How many atoms would a badly built pair state need to start out emitting as slowly as a well-built one on 30 atoms? Two excitations share a row of $N$ two-level atoms along a lossless waveguide. One atom alone emits into the guide at rate $\Gamma$, and the phase between neighbours is $\phi=\pi/3$.

Panel (a) shows two trial states with one excitation fixed on atom 12. No atom can be excited twice, so both amplitudes vanish there. Compare the points on either side: dark blue has a hole one atom wide, light blue a node approached gradually. A dark mode stays dark because the waves from all its atoms cancel, and the hole removes one of them.

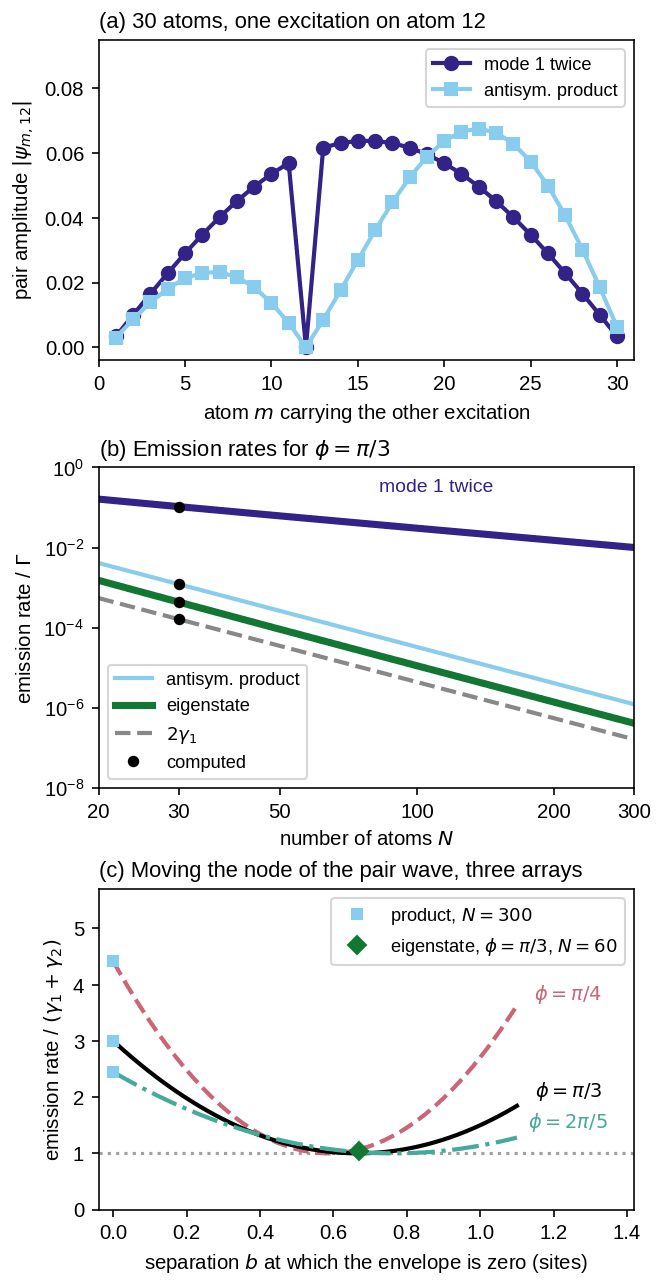

Panel (b) gives the price of the hole. The eigenstate's dot at $N=30$ lies near $4.5\times10^{-4}\,\Gamma$. The dark blue line ends near $10^{-2}\,\Gamma$ at $N=300$, having dropped one decade per decade of $N$. Continuing this $1/N$ law, the initial emission rate of "mode 1 twice" matches that dot at

$$N\approx300\times\frac{10^{-2}}{4.5\times10^{-4}}\approx6700 .$$

Each height can be read to about 0.1 decade. Together that is 0.14 decade, a factor of 1.4, so $N$ lies between roughly 5000 and 9000.

Panel (c) prices a smaller fault: a node in the wrong place. Follow the black curve from its light blue square, where the node sits at zero separation, down to its minimum, a fraction of a site away. The green diamond shows that the eigenstate puts its node there. Divide the starting height by the lowest one. The light blue line in (b), also an initial rate, falls three decades per decade of $N$, so the size needed follows from the cube root of your ratio, about 1.44:

$$N\approx30\times1.44\approx43 ,$$

uncertain by about one atom from reading the heights. For an equally slow start, a misplaced node costs about a dozen extra atoms; a hole instead of a node costs thousands.